# Response tensors under different electrical and mechanical boundary conditions

## 1. Premises and conventions

**State.** The crystal is an insulator in a homogeneous, static state at fixed temperature. The reference state has zero stress and zero macroscopic electric field. Units are SI.

**Variables.** Strain and stress are six-component columns in Voigt notation,

$$\eta=(\eta_{xx},\eta_{yy},\eta_{zz},2\eta_{yz},2\eta_{xz},2\eta_{xy})^T,\qquad \sigma=(\sigma_{xx},\sigma_{yy},\sigma_{zz},\sigma_{yz},\sigma_{xz},\sigma_{xy})^T,$$

with tension positive. The field $E$ and the electric displacement $D$ are three-component columns, with $1,2,3=x,y,z$. The field is the potential drop per reference length. The displacement is the flux per reference area, counted from its value in the reference state, so a spontaneous polarization does not appear.

**Work.** Reversible work changes the free energy $U$ per reference volume by $\mathrm dU=\sigma^T\mathrm d\eta+E^T\mathrm dD$. The electric enthalpy $H=U-E^TD$ therefore obeys

$$\mathrm dH=\sigma^T\mathrm d\eta-D^T\mathrm dE. \tag{1}$$

**Linear response.** $H$ is taken to be quadratic in strain and field. It has no linear terms, because $\sigma$ and $D$ vanish in the reference state:

$$H(\eta,E)=\tfrac12\eta^TC^E\eta-E^Te\,\eta-\tfrac12E^T\varepsilon^\eta E. \tag{2}$$

Here $C^E$ is the $6\times6$ stiffness, $e$ the $3\times6$ piezoelectric stress matrix and $\varepsilon^\eta$ the $3\times3$ absolute permittivity. A superscript $\eta$, $\sigma$, $E$ or $D$ names the variable held fixed: the crystal is then clamped, free, short-circuited or open-circuited, respectively. Each condition applies to all components unless stated otherwise.

**Stability.** $C^E$ and $\varepsilon^\eta$ are symmetric and positive definite. So are their inverses $S^E=(C^E)^{-1}$ and $\beta^\eta=(\varepsilon^\eta)^{-1}$.

Differentiating (2) and comparing with (1) gives the constitutive equations

$$\sigma=C^E\eta-e^TE,\qquad D=e\,\eta+\varepsilon^\eta E. \tag{3}$$

The same $e$ appears in both, since both coupling terms come from one mixed second derivative of $H$.

## 2. Eliminating a variable

Let $M$ be symmetric and invertible, and let $b$ be independent of the column $w$. Completing the square gives

$$\tfrac12w^TMw-b^Tw=\tfrac12(w-M^{-1}b)^TM(w-M^{-1}b)-\tfrac12b^TM^{-1}b.$$

The gradient of the first term on the right vanishes at $w=M^{-1}b$, where the term itself is zero. Writing "stat" for the stationary value,

$$\operatorname*{stat}_w\left[\tfrac12w^TMw-b^Tw\right]=-\tfrac12b^TM^{-1}b\quad\text{at}\quad w=M^{-1}b. \tag{4}$$

Each Legendre transform below is an application of (4).

## 3. Stress and field as variables

Define $G=H-\sigma^T\eta$. By (1), $\mathrm dG=-\eta^T\mathrm d\sigma-D^T\mathrm dE$. The first of equations (3) says that $H-\sigma^T\eta$ is stationary in $\eta$ at given $\sigma$ and $E$. Apply (4) with $w=\eta$, $M=C^E$ and $b=\sigma+e^TE$:

$$G(\sigma,E)=-\tfrac12(\sigma+e^TE)^TS^E(\sigma+e^TE)-\tfrac12E^T\varepsilon^\eta E.$$

The two cross terms are equal because $S^E$ is symmetric. Collecting powers of $\sigma$ and $E$,

$$G=-\tfrac12\sigma^TS^E\sigma-E^Td\,\sigma-\tfrac12E^T\varepsilon^\sigma E,$$

with

$$\boxed{d=e\,S^E,\qquad \varepsilon^\sigma=\varepsilon^\eta+e\,S^Ee^T.} \tag{5}$$

The derivatives of $G$ give

$$\eta=S^E\sigma+d^TE,\qquad D=d\,\sigma+\varepsilon^\sigma E. \tag{6}$$

Thus $d$ is the piezoelectric strain matrix and $\varepsilon^\sigma$ the permittivity of the free crystal. At zero stress a field produces the strain $d^TE$, and this strain adds $e\,d^TE$ to the displacement.

For any field, $E^T(\varepsilon^\sigma-\varepsilon^\eta)E=(e^TE)^TS^E(e^TE)\ge0$. Releasing the crystal cannot lower its permittivity in any direction. Hence $\varepsilon^\sigma$ is positive definite, and $\beta^\sigma=(\varepsilon^\sigma)^{-1}$ exists.

## 4. Strain and displacement as variables

Return to $U=H+E^TD$. The second of equations (3) says that this expression is stationary in $E$ at given $\eta$ and $D$. Apply (4) with $w=E$, $M=-\varepsilon^\eta$ and $b=-(D-e\eta)$:

$$U(\eta,D)=\tfrac12\eta^TC^E\eta+\tfrac12(D-e\eta)^T\beta^\eta(D-e\eta).$$

Both terms are non-negative, and they vanish together just at $\eta=0$, $D=0$. The stability premise therefore makes the reference state the minimum of $U$. Expanding,

$$U=\tfrac12\eta^TC^D\eta-D^Th\,\eta+\tfrac12D^T\beta^\eta D,$$

with $h=\beta^\eta e$ and

$$\boxed{C^D=C^E+e^T(\varepsilon^\eta)^{-1}e.} \tag{7}$$

The derivatives of $U$ give

$$\sigma=C^D\eta-h^TD,\qquad E=-h\,\eta+\beta^\eta D. \tag{8}$$

At $D=0$ a strain produces the field $-h\eta$, and by (3) this field adds the stress $e^Th\,\eta$. For any strain, $\eta^T(C^D-C^E)\eta=(e\eta)^T\beta^\eta(e\eta)\ge0$. Opening the circuit stiffens the crystal against every strain with $e\eta\ne0$ and leaves the energy of the other strains unchanged.

## 5. Stress and displacement as variables

The fourth potential, $F=G+E^TD$, obeys $\mathrm dF=-\eta^T\mathrm d\sigma+E^T\mathrm dD$. By the second of equations (6) it is stationary in $E$. Apply (4) with $M=-\varepsilon^\sigma$ and $b=-(D-d\sigma)$:

$$F(\sigma,D)=-\tfrac12\sigma^TS^E\sigma+\tfrac12(D-d\sigma)^T\beta^\sigma(D-d\sigma).$$

With $g=\beta^\sigma d$, its derivatives give

$$\eta=S^D\sigma+g^TD,\qquad E=-g\,\sigma+\beta^\sigma D,\qquad S^D=S^E-d^T\beta^\sigma d. \tag{9}$$

At $D=0$, equations (8) and (9) describe the same states by $\sigma=C^D\eta$ and $\eta=S^D\sigma$. Hence $S^D=(C^D)^{-1}$. The three matrices in (2) thus fix the response under all four boundary conditions.

## 6. A single coupled mode

A single coupled mode is one strain amplitude and one field amplitude whose partners in (2) are either uncoupled from them or held at zero. All the matrices then reduce to scalars. Define the electromechanical coupling factor $k\ge0$ by

$$k^2=\frac{d^2}{S^E\varepsilon^\sigma}.$$

Equations (5) and (7) become $d=e/C^E$, $\varepsilon^\sigma=\varepsilon^\eta+e^2/C^E$ and $C^D=C^E+e^2/\varepsilon^\eta$. Multiplying the second by $C^E$ and the third by $\varepsilon^\eta$ gives the same quantity:

$$C^E\varepsilon^\sigma=C^D\varepsilon^\eta=C^E\varepsilon^\eta+e^2.$$

Since $d^2/S^E=e^2/C^E$, the definition of $k$ reads

$$k^2=\frac{e^2}{C^E\varepsilon^\eta+e^2}, \tag{10}$$

and stability implies $0\le k^2<1$. Dividing $C^E\varepsilon^\eta$ by each of the three equal expressions above yields

$$\boxed{\frac{\varepsilon^\eta}{\varepsilon^\sigma}=\frac{C^E}{C^D}=1-k^2.} \tag{11}$$

The meaning of $k^2$ follows from a closed cycle, with work counted per unit volume.

1. At $E=0$, raise the stress from zero to $\sigma_0$. By (6) the crystal takes in the work $W_1=\tfrac12S^E\sigma_0^2$ and acquires the displacement $D_0=d\,\sigma_0$.
2. At fixed $D=D_0$, remove the stress. By (9) the crystal returns the mechanical work $W_2=\tfrac12S^D\sigma_0^2$.
3. At $\sigma=0$, discharge reversibly to $D=0$. By (9) the crystal delivers the electrical work $W_3=D_0^2/(2\varepsilon^\sigma)$.

The definition of $k$ gives $W_3=k^2W_1$, and (11) gives $W_2=(1-k^2)W_1$. The energy balances, and $k^2$ is the fraction of the mechanical input that this cycle converts into electrical work.

## 7. Decomposition into single modes

Using positive definite square roots, form the dimensionless $3\times6$ matrix

$$K=(\varepsilon^\eta)^{-1/2}\,e\,(C^E)^{-1/2}.$$

Its singular value decomposition is $K=P\kappa Q^T$, where $P$ and $Q$ are orthogonal and $\kappa$ has the diagonal entries $\kappa_1,\kappa_2,\kappa_3\ge0$. In the coordinates $\xi=Q^T(C^E)^{1/2}\eta$ and $\psi=P^T(\varepsilon^\eta)^{1/2}E$, equation (2) becomes

$$H=\sum_{n=1}^3\left(\tfrac12\xi_n^2-\kappa_n\xi_n\psi_n-\tfrac12\psi_n^2\right)+\tfrac12\sum_{n=4}^6\xi_n^2.$$

This is a sum of three single modes and three uncoupled strains. By (10), $k_n^2=\kappa_n^2/(1+\kappa_n^2)$. Equations (5) and (7) take the form

$$(\varepsilon^\eta)^{-1/2}\varepsilon^\sigma(\varepsilon^\eta)^{-1/2}=1+KK^T,\qquad (C^E)^{-1/2}C^D(C^E)^{-1/2}=1+K^TK.$$

Both right sides have the eigenvalues $1+\kappa_n^2=1/(1-k_n^2)$, and the second has three more eigenvalues equal to 1. By similarity, the numbers $1-k_n^2$ are eigenvalues of both $(\varepsilon^\sigma)^{-1}\varepsilon^\eta$ and $(C^D)^{-1}C^E$. Taking determinants gives the tensor form of (11):

$$\frac{\det\varepsilon^\eta}{\det\varepsilon^\sigma}=\frac{\det C^E}{\det C^D}=\prod_{n=1}^3(1-k_n^2). \tag{12}$$

## 8. Clamped-ion and relaxed-ion tensors

Let $u$ collect the atomic displacements, beyond the homogeneous strain, in a cell of volume $\Omega$, with rigid translations removed. Take the enthalpy to be quadratic in $u$ as well:

$$\tilde H=\tfrac12\eta^T\bar C\eta-E^T\bar e\,\eta-\tfrac12E^T\bar\varepsilon E+\frac1\Omega\left[\tfrac12u^T\Phi u-u^T(\Lambda\eta+Z^TE)\right].$$

The barred matrices are the clamped-ion responses, at $u=0$. The force-constant matrix $\Phi$ is taken at zero field and strain and is assumed positive definite. $\Lambda$ gives the forces per unit strain, and $Z$ holds the Born effective charges.

In static equilibrium the forces vanish, so $\tilde H$ is stationary in $u$. Apply (4) to the bracket with $M=\Phi$ and $b=\Lambda\eta+Z^TE$. The result has the form (2), with

$$C^E=\bar C-\frac{\Lambda^T\Phi^{-1}\Lambda}{\Omega},\qquad e=\bar e+\frac{Z\Phi^{-1}\Lambda}{\Omega},\qquad \varepsilon^\eta=\bar\varepsilon+\frac{Z\Phi^{-1}Z^T}{\Omega}. \tag{13}$$

These relaxed-ion tensors are the input to (5) and (7), provided $C^E$ remains positive definite.

## 9. Point group $C_{4v}$

Put the fourfold axis along $z$. Parity under the mirrors $x\to-x$ and $y\to-y$ sorts the variables into four classes:

$$(\eta_1,\eta_2,\eta_3,E_3),\qquad(\eta_5,E_1),\qquad(\eta_4,E_2),\qquad(\eta_6).$$

An invariant quadratic form cannot couple different classes. The mirror $x\leftrightarrow y$ exchanges the indices 1 and 2, and also 4 and 5. The independent coefficients are therefore $C^E_{11},C^E_{12},C^E_{13},C^E_{33},C^E_{44},C^E_{66}$, then $e_{31}=e_{32}$, $e_{33}$, $e_{15}=e_{24}$, and finally $\varepsilon^\eta_{11}=\varepsilon^\eta_{22}$, $\varepsilon^\eta_{33}$.

**Shear.** The pair $(\eta_5,E_1)$ is a single mode, and $(\eta_4,E_2)$ is its copy. Therefore

$$d_{15}=\frac{e_{15}}{C^E_{44}},\qquad \varepsilon^\sigma_{11}=\varepsilon^\eta_{11}+\frac{e_{15}^2}{C^E_{44}},\qquad C^D_{44}=C^E_{44}+\frac{e_{15}^2}{\varepsilon^\eta_{11}}, \tag{14}$$

and (11) holds with a coupling factor $k_{15}$.

**Axial field.** $E_3$ couples to three strains. With $d_{32}=d_{31}$, the relation $C^Ed^T=e^T$ from (5) reads

$$(C^E_{11}+C^E_{12})d_{31}+C^E_{13}d_{33}=e_{31},\qquad 2C^E_{13}d_{31}+C^E_{33}d_{33}=e_{33}.$$

Its determinant $\Delta=(C^E_{11}+C^E_{12})C^E_{33}-2(C^E_{13})^2$ is positive, because $C^E$ is positive definite on strains with $\eta_1=\eta_2$. Cramer's rule gives

$$d_{31}=\frac{C^E_{33}e_{31}-C^E_{13}e_{33}}{\Delta},\qquad d_{33}=\frac{(C^E_{11}+C^E_{12})e_{33}-2C^E_{13}e_{31}}{\Delta}. \tag{15}$$

Equations (5) and (7) then give

$$\varepsilon^\sigma_{33}=\varepsilon^\eta_{33}+2e_{31}d_{31}+e_{33}d_{33},\qquad C^D_{33}=C^E_{33}+\frac{e_{33}^2}{\varepsilon^\eta_{33}}. \tag{16}$$

Substituting $d_{33}=(e_{33}-2C^E_{13}d_{31})/C^E_{33}$ and using (15) turns $2e_{31}d_{31}+e_{33}d_{33}$ into $(e_{33}^2+2\Delta d_{31}^2)/C^E_{33}$. Division by $\varepsilon^\eta_{33}$ yields

$$\frac{\varepsilon^\sigma_{33}}{\varepsilon^\eta_{33}}=\frac{C^D_{33}}{C^E_{33}}+\frac{2\Delta\,d_{31}^2}{C^E_{33}\,\varepsilon^\eta_{33}}. \tag{17}$$

For $d_{31}\ne0$ the two ratios of 33 components therefore differ. Each of the following choices gives a single mode.

- Hold $\eta_1=\eta_2=0$. Then $(\eta_3,E_3)$ is a single mode with $1-k_t^2=C^E_{33}/C^D_{33}$. Its permittivity at $\sigma_3=0$ is $\varepsilon^t_{33}=\varepsilon^\eta_{33}+e_{33}^2/C^E_{33}$.
- Use the strain pattern $t=(d_{31},d_{31},d_{33},0,0,0)^T$. With $\hat z$ the axial unit vector, $C^Et=e^T\hat z$ and $e\,t=(\varepsilon^\sigma_{33}-\varepsilon^\eta_{33})\hat z$. Equation (7) then gives $C^Dt=(\varepsilon^\sigma_{33}/\varepsilon^\eta_{33})\,C^Et$. So $t$ is the axial mode of Section 7, with $1-k_a^2=\varepsilon^\eta_{33}/\varepsilon^\sigma_{33}$.

By (17), $k_a\ge k_t$.

## 10. Illustration: a model of tetragonal BaTiO₃

The compiled lattice constants at 300 K (Wikipedia) are $a=$ 3.994 Å and $c=$ 4.034 Å, so $\Omega=a^2c=$ 64.35 Å³. The compiled mean high-frequency dielectric constant is $\varepsilon_\infty=$ 5.75 (He 2017, temperature not stated).

The model assumes $C_{4v}$ symmetry, an isotropic $\bar\varepsilon=\varepsilon_\infty\varepsilon_0$, $\bar e=0$, and one polar displacement vector $u$ per cell. Its remaining parameters are assumed too, so the results belong to the model and are not data for BaTiO₃:

- an isotropic charge $Z$ of 10 elementary charges;
- force constants $\Phi_{11}=\Phi_{22}=$ 0.3 eV/Å² and $\Phi_{33}=$ 6 eV/Å²;
- couplings $\Lambda_{15}=\Lambda_{24}=$ 2.5 eV/Å, $\Lambda_{31}=\Lambda_{32}=$ −2 eV/Å and $\Lambda_{33}=$ 12 eV/Å;
- stiffnesses $\bar C_{11}=\bar C_{33}=$ 300 GPa, $\bar C_{12}=\bar C_{13}=$ 110 GPa and $\bar C_{44}=\bar C_{66}=$ 120 GPa.

Equation (13) gives a positive definite $C^E$, with $C^E_{11}=$ 298 GPa, $C^E_{12}=$ 108 GPa and $C^E_{13}=$ 120 GPa. It also gives $e_{31}=$ −0.830 C/m², and (15) gives $d_{31}=$ −11.6 pm/V. The shear and axial components follow from (13) to (16).

| Quantity | Shear: $e_{15}$, $d_{15}$, $C_{44}$, $\varepsilon_{11}$ | Axial: $e_{33}$, $d_{33}$, $C_{33}$, $\varepsilon_{33}$ |
|---|---|---|
| $e$ (C/m²) | 20.7 | 4.98 |
| $d$ (pm/V) | 305 | 32.3 |
| $C^E$ (GPa) | 68.1 | 240 |
| $C^D$ (GPa) | 120 | 293 |
| $\varepsilon^\eta/\varepsilon_0$ | 943 | 52.6 |
| $\varepsilon^\sigma/\varepsilon_0$ | 1657 | 72.9 |
| $C^E/C^D$ | 0.569 | 0.819 |
| $\varepsilon^\eta/\varepsilon^\sigma$ | 0.569 | 0.721 |

In the shear column the two ratios agree, as (11) requires, and $k_{15}=$ 0.656. In the axial column the permittivity ratio is the smaller one, as (17) requires, and the two ratios give $k_t=$ 0.426 and $k_a=$ 0.528. Both determinant ratios in (12) equal $(1-k_{15}^2)^2(1-k_a^2)=$ 0.234.

The axial relative permittivity of the model thus rises from 52.6 when fully clamped, through 64.3 when clamped in the plane alone, to 72.9 when free.

The free permittivity, plotted against $\Lambda_{31}$ with all other parameters fixed, has a minimum that touches the value for clamping in the plane, while neither clamped permittivity depends on $\Lambda_{31}$. By (13) and (15) the contact lies at $\Lambda_{31}=\bar C_{13}\Lambda_{33}/\bar C_{33}=$ 4.4 eV/Å, where $d_{31}=0$: an axial field then leaves the plane of the free crystal unstrained, and $k_a=k_t$. On either side, including the assumed −2 eV/Å, releasing the plane raises the permittivity, as (17) requires.

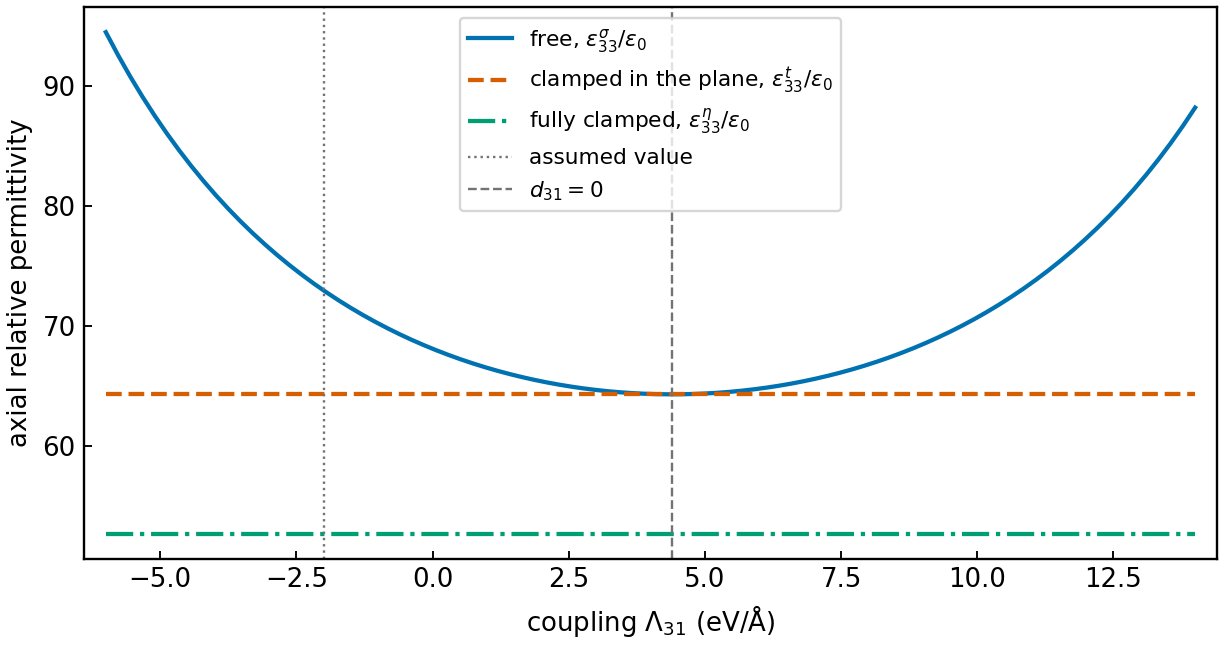

